Student: A bare carbon nucleus, C⁶⁺, far from a hydrogen atom produces a field that varies across the atom. The dipole polarisability describes the response to a uniform field. What takes its place here, and from which premises?

Lecturer: One polarisability for each multipole order. Take one nonrelativistic electron, without spin, bound to a fixed point nucleus of charge Z. I use atomic units, ħ = mₑ = e = 4πε₀ = 1, so lengths are in Bohr radii a₀ and energies in hartrees. The Hamiltonian, its nondegenerate ground state and the ground-state energy are

H₀ = −½∇² − Z/r,   ψ₀ = √(Z³/π) exp(−Zr),   E₀ = −Z²/2.

Treat the ion as a point charge q fixed on the positive polar axis at distance R, and let θ be the polar angle of the electron. The ion's interaction with the nucleus and the electron is

W = qZ/R − q/√(R² − 2Rr cos θ + r²).

For r < R, the generating function of the Legendre polynomials P_L, normalised to P_L(1) = 1, turns this into

W = q(Z − 1)/R + Σ λ_L r^L P_L(cos θ),   λ_L = −q/R^(L+1).   (1)

Here and below, sums run over L = 1, 2, 3, … The first term is a constant, which shifts the energy without changing the state and vanishes for hydrogen.

Student: But the electron can be at r > R, where that expansion fails. It could even move over to the ion.

Lecturer: Integrating the radial density 4Z³r² exp(−2Zr) from R to infinity gives the ground-state probability of finding it beyond R:

p = (1 + 2ZR + 2Z²R²) exp(−2ZR).   (2)

This falls faster than every power of 1/R. My further premises are that the ion is distant, ZR ≫ 1, that its field is weak, q/R² ≪ Z³, and that the electron stays in the state that develops from ψ₀. The last premise excludes transfer to the ion. I then use (1) term by term over all space and seek the coefficients of the energy in powers of 1/R.

Student: Even a single term troubles me. P_L takes both signs, so r^L P_L is unbounded below. Which energy are you expanding?

Lecturer: I define the polarisability as a coefficient of the formal Rayleigh–Schrödinger series, without assuming that the series converges. Put v = r^L P_L(cos θ) with L ≥ 1, take the Hamiltonian H₀ + λv, and write

ψ = ψ₀ + λψ₁ + λ²ψ₂ + …,   E = E₀ + λE₁ + λ²E₂ + …,

with each correction to the state orthogonal to ψ₀. The polarisability of order L is α_L = −2E₂, so the second-order shift is −½α_L λ². Equating the terms in λ, and then those in λ², in the Schrödinger equation gives

(H₀ − E₀)ψ₁ = (E₁ − v)ψ₀,   (3)

(H₀ − E₀)ψ₂ = (E₁ − v)ψ₁ + E₂ψ₀.   (4)

Project both on ψ₀. The left sides vanish because H₀ is Hermitian. Equation (3) gives E₁ = ⟨ψ₀|v|ψ₀⟩, which is zero because ψ₀ is spherical and P_L averages to zero over directions. Equation (4) then gives

E₂ = ⟨ψ₀|v|ψ₁⟩.   (5)

Student: So you need ψ₁, and that means a sum over all excited states and an integral over the continuum.

Lecturer: We can solve (3) as a differential equation instead. Since ψ₀ has no zeros, I may write ψ₁ = Fψ₀ without loss of generality. Use the product rule, (H₀ − E₀)ψ₀ = 0 and dψ₀/dr = −Zψ₀:

(H₀ − E₀)(Fψ₀) = −½ψ₀∇²F − ∇F·∇ψ₀ = (−½∇²F + Z ∂F/∂r)ψ₀.

The angular part of ∇² multiplies P_L by −L(L + 1)/r². Hence F = f_L(r) P_L(cos θ) solves (3) if

D f_L = −r^L,   (6)

where D acts on a radial function f, with primes for derivatives in r, as

D f = −½f″ − f′/r + L(L + 1)f/(2r²) + Zf′.

On a power of r it gives

D r^k = ½[L(L + 1) − k(k + 1)] r^(k−2) + Zk r^(k−1).

Student: Each power produces two others. Why should a finite number of them suffice?

Lecturer: Because the square bracket vanishes at k = L. To produce r^L, take k = L + 1:

D r^(L+1) = −(L + 1) r^(L−1) + Z(L + 1) r^L.

The unwanted r^(L−1) can be cancelled with k = L, which leaves nothing else behind:

D r^L = ZL r^(L−1).

So put f_L = a r^(L+1) + b r^L. Matching the two powers in (6) requires

Z(L + 1)a = −1,   −(L + 1)a + ZLb = 0.

Therefore a = −1/[Z(L + 1)] and b = −1/(Z²L), where the division by L uses L ≥ 1. The first-order function is

ψ₁ = f_L P_L ψ₀,   f_L = −[r^L/(LZ²) + r^(L+1)/((L + 1)Z)].   (7)

Student: You guessed a form and found one solution. There could be another, and I still see no continuum in it.

Lecturer: The function (7) is finite at the origin, normalisable, and orthogonal to ψ₀ through its angular factor. The difference between two such solutions of (3) is annihilated by H₀ − E₀. The ground state is nondegenerate, so that difference is a multiple of ψ₀, and orthogonality makes the multiple zero.

As for the continuum, project (3) on any other eigenstate |n⟩ of H₀, bound or free, with energy εₙ. You get

⟨n|ψ₁⟩ = −⟨n|v|ψ₀⟩/(εₙ − E₀).

These are the coefficients of your sum over states, so (7) contains all of its terms.

Student: Then (5) reduces to an angular average times a radial one.

Lecturer: Yes. The average of P_L² over directions is 1/(2L + 1). The radial means in the ground state follow from Euler's factorial integral, taken from zero to infinity:

⟨r^k⟩ = 4Z³ ∫ r^(k+2) exp(−2Zr) dr = (k + 2)!/[2(2Z)^k].   (8)

Inserting (7) into (5) and multiplying by −2 gives

α_L = [2/(2L + 1)] × [⟨r^(2L)⟩/(LZ²) + ⟨r^(2L+1)⟩/((L + 1)Z)].

By (8), ⟨r^(2L)⟩ = (2L + 2)!/[2^(2L+1) Z^(2L)], and ⟨r^(2L+1)⟩ is this times (2L + 3)/(2Z). Taking out the common factor,

α_L = (2L + 2)!/[(2L + 1) 2^(2L) Z^(2L+2)] × [1/L + (2L + 3)/(2L + 2)].

Over a common denominator, the last bracket is

(2L² + 5L + 2)/[L(2L + 2)] = (2L + 1)(L + 2)/[L(2L + 2)].

The factor 2L + 1 cancels, and (2L + 2)!/(2L + 2) = (2L + 1)!. The result is

α_L = (L + 2)(2L + 1)!/[L 2^(2L) Z^(2L+2)],   L ≥ 1,   (9)

in units of 4πε₀a₀^(2L+1). For Z = 1, the dipole, quadrupole and octupole values are α₁ = 4.5, α₂ = 15 and α₃ = 131.25.

Student: You defined α_L through an energy. A polarisability ought to give an induced moment. And I would like an independent reason for that power of Z.

Lecturer: The electron has charge −1, so define its multipole moment as Q_L = −⟨ψ|v|ψ⟩. The norm of ψ is 1 to first order in λ, and to that order (5) gives

Q_L = −2λ⟨ψ₀|v|ψ₁⟩ = α_L λ.

For L = 1, λ is the electric field along the axis, so the induced dipole is α₁ times the field.

For the power of Z, substitute r = s/Z. The Hamiltonian becomes Z² times that of hydrogen in the variable s, with λ replaced by λ/Z^(L+2). The second-order energy therefore scales as Z²/Z^(2L+4) = 1/Z^(2L+2), in agreement with (9).

Student: The ion applies all the multipoles at once. You have not dealt with their cross terms.

Lecturer: Call the sum in (1) V. Equation (3) is linear, so the first-order change of the state is χ = Σ λ_L f_L P_L ψ₀. In the second-order energy U₂ = ⟨ψ₀|V|χ⟩, products of different Legendre polynomials average to zero by orthogonality. What remains is

U₂ = −½ Σ α_L λ_L² = −(q²/2) Σ α_L/R^(2L+2).   (10)

Every α_L is positive, so each term is attractive for either sign of q.

Student: With a factorial in α_L, that sum cannot converge.

Lecturer: It does not. By (9), the ratio of term L + 1 to term L is

L(L + 3)(2L + 3)/[2(L + 2)Z²R²],

which grows without bound with L at any fixed R. Equation (10) is a formal series that supplies the coefficient of q² at each power of 1/R.

Student: Then I object to using it alone for a highly charged ion. A term in q³ could compete with the ones you kept.

Lecturer: We can calculate the leading such term from (7). When the first-order energy vanishes, the third-order Rayleigh–Schrödinger energy is U₃ = ⟨χ|V|χ⟩. Three dipole factors would give R⁻⁶, but P₁³ averages to zero. Next come two dipole factors and one quadrupole factor, with λ₁²λ₂ = −q³/R⁷, and P₁²P₂ averages to 2/15. The quadrupole factor can stand in V or in either χ, so the leading term is

U₃ = (2/15) λ₁²λ₂ ⟨r²f₁² + 2r f₁f₂⟩.

For Z = 1, equation (7) gives f₁ = −(r + r²/2) and f₂ = −(r²/2 + r³/3). Multiplying out and using (8),

U₃ = −Kq³/R⁷,   K = (2/15)[2⟨r⁴⟩ + (13/6)⟨r⁵⟩ + (7/12)⟨r⁶⟩] = 53.25.   (11)

Each λ_L carries at least two powers of 1/R, so the fourth and higher orders contribute nothing before R⁻⁸. For hydrogen, the interaction energy through R⁻⁷ is therefore

U = −α₁q²/(2R⁴) − α₂q²/(2R⁶) − Kq³/R⁷.   (12)

The octupole term of (10) is the part proportional to q² at the next power, R⁻⁸.

Student: How do these terms compare for hydrogen and C⁶⁺ at a definite distance?

Lecturer: Take Z = 1, q = 6 and R = 50 a₀, which is 2.65 nm. The ion's field at the proton has magnitude 0.0024 atomic units, and (2) gives p = 1.9 × 10⁻⁴⁰. With one hartree equal to 27.211 eV, equations (10) and (11) give:

Dipole term, R⁻⁴: −3.527 × 10⁻⁴ eV

Quadrupole term, R⁻⁶: −4.70 × 10⁻⁷ eV

Third-order term, R⁻⁷: −4.01 × 10⁻⁷ eV

Octupole term, R⁻⁸: −1.65 × 10⁻⁹ eV

The third-order term is 0.852 times the quadrupole term and exceeds the octupole term in magnitude, so your objection holds at this distance. The three terms of (12) add up to an attractive interaction energy U = −0.3535 meV, of which the dipole polarisability supplies 99.75 percent.

The ratio of each higher term to the dipole term is plotted against R for Z = 1 and q = 6; it falls as R⁻² for the quadrupole term, R⁻³ for the third-order term and R⁻⁴ for the octupole term. The third-order and quadrupole terms are equal at R = 2Kq/α₂ = 42.6 a₀, and closer in the third-order term is the larger. The octupole term stays well below both over the whole range shown.

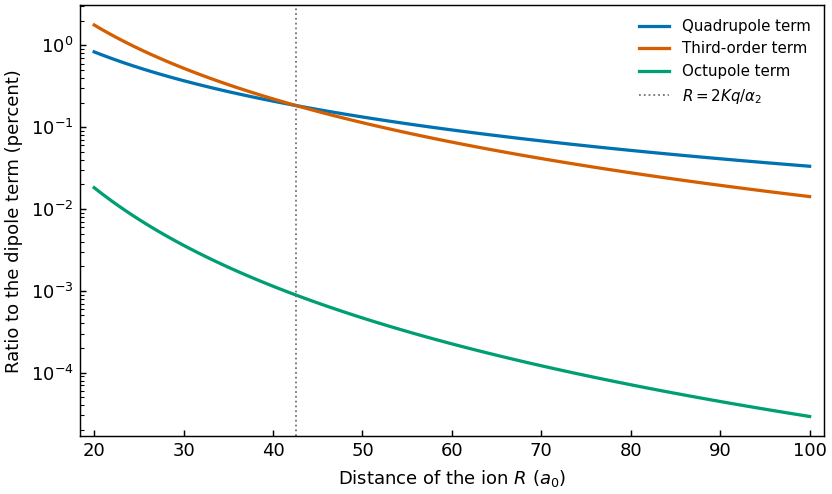

